# Why a tilted valley keeps its steep tunnelling modes

An electron in a thin silicon film meets a barrier that varies only along the channel direction $x$. Its sideways wavevector $k_y$ is therefore conserved. To tunnel at a given $k_y$, the electron first needs a travelling state in the lead with that $k_y$ and the available energy $E$. In a valley whose long axis lies at 45° to the channel, the inverse-mass tensor $W$ has an off-diagonal element $W_{xy}$, and this element helps decide whether such a state exists.

The figure follows from an effective-mass model of one such valley, with a 5 nm film and a flat barrier 0.25 eV high. The magenta curves belong to an imaginary valley with the same diagonal elements but $W_{xy}=0$.

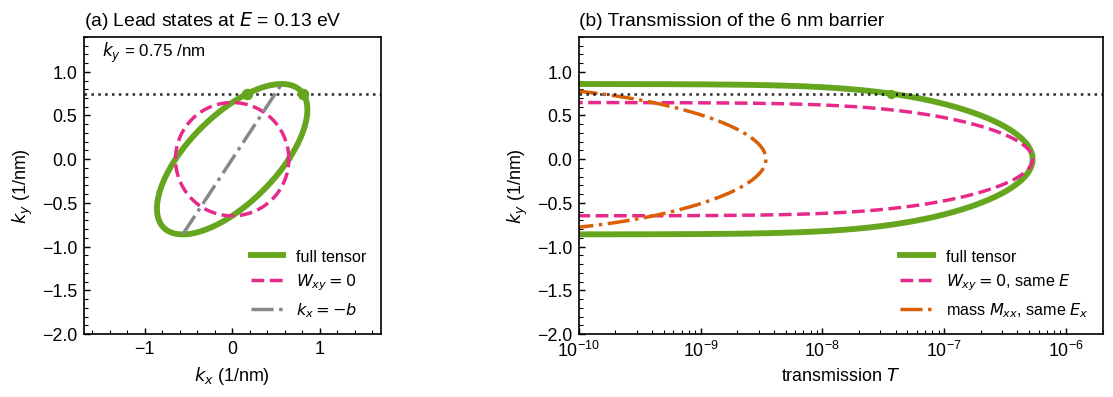

## Room made by sliding

Follow the dotted line in panel (a). It cuts the green contour twice and passes above the magenta one. Along this line the energy is a parabola in $k_x$, with its minimum on the grey line, midway between the green dots:

$$\varepsilon=\varepsilon_{\min}+A\,(k_x-k_0)^2,\qquad A=\frac{\hbar^2W_{xx}}{2m_0}=0.121\ \text{eV nm}^2 .$$

The midpoint is at $k_0\approx0.49$ /nm, and each dot lies about 0.32 /nm from it. Two energies follow:

- From the minimum up to the available energy: $0.121\times0.32^2\approx0.012$ eV.
- From the minimum up to $k_x=0$: $0.121\times0.49^2\approx0.029$ eV.

At $k_x=0$ the electron would thus need 17 meV more than it has. The imaginary valley has its minimum exactly there, at that same energy, because the cross term $W_{xy}k_xk_y$ vanishes when $k_x=0$. It has no travelling state to offer. The real tensor lets the minimum slide sideways to a lower energy, and the mode exists.

Both dots have positive $k_x$, yet they move in opposite directions. The velocity along $x$ follows the slope of the parabola, so its sign depends on the side of the grey line. The right dot is the incident wave and the left dot the reflected one.

## Where the mode ends

The 12 meV is the energy left for motion along the channel. Carry the dotted line into panel (b), and the green dot shows the transmission that it buys. As $k_y$ rises further, the two dots in panel (a) close in on the grey line. They merge at the top of the ellipse, where this energy reaches zero and the green transmission curve plunges. The magenta curve plunges in the same way at the top of its circle.

At $k_y=0$ the minimum has not moved, and green and magenta meet. The orange curve stays far to the left even there: it keeps the green curve's channel energy but uses a heavier mass, the mass-tensor element $M_{xx}$ instead of the correct $1/W_{xx}$, for the decay inside the barrier.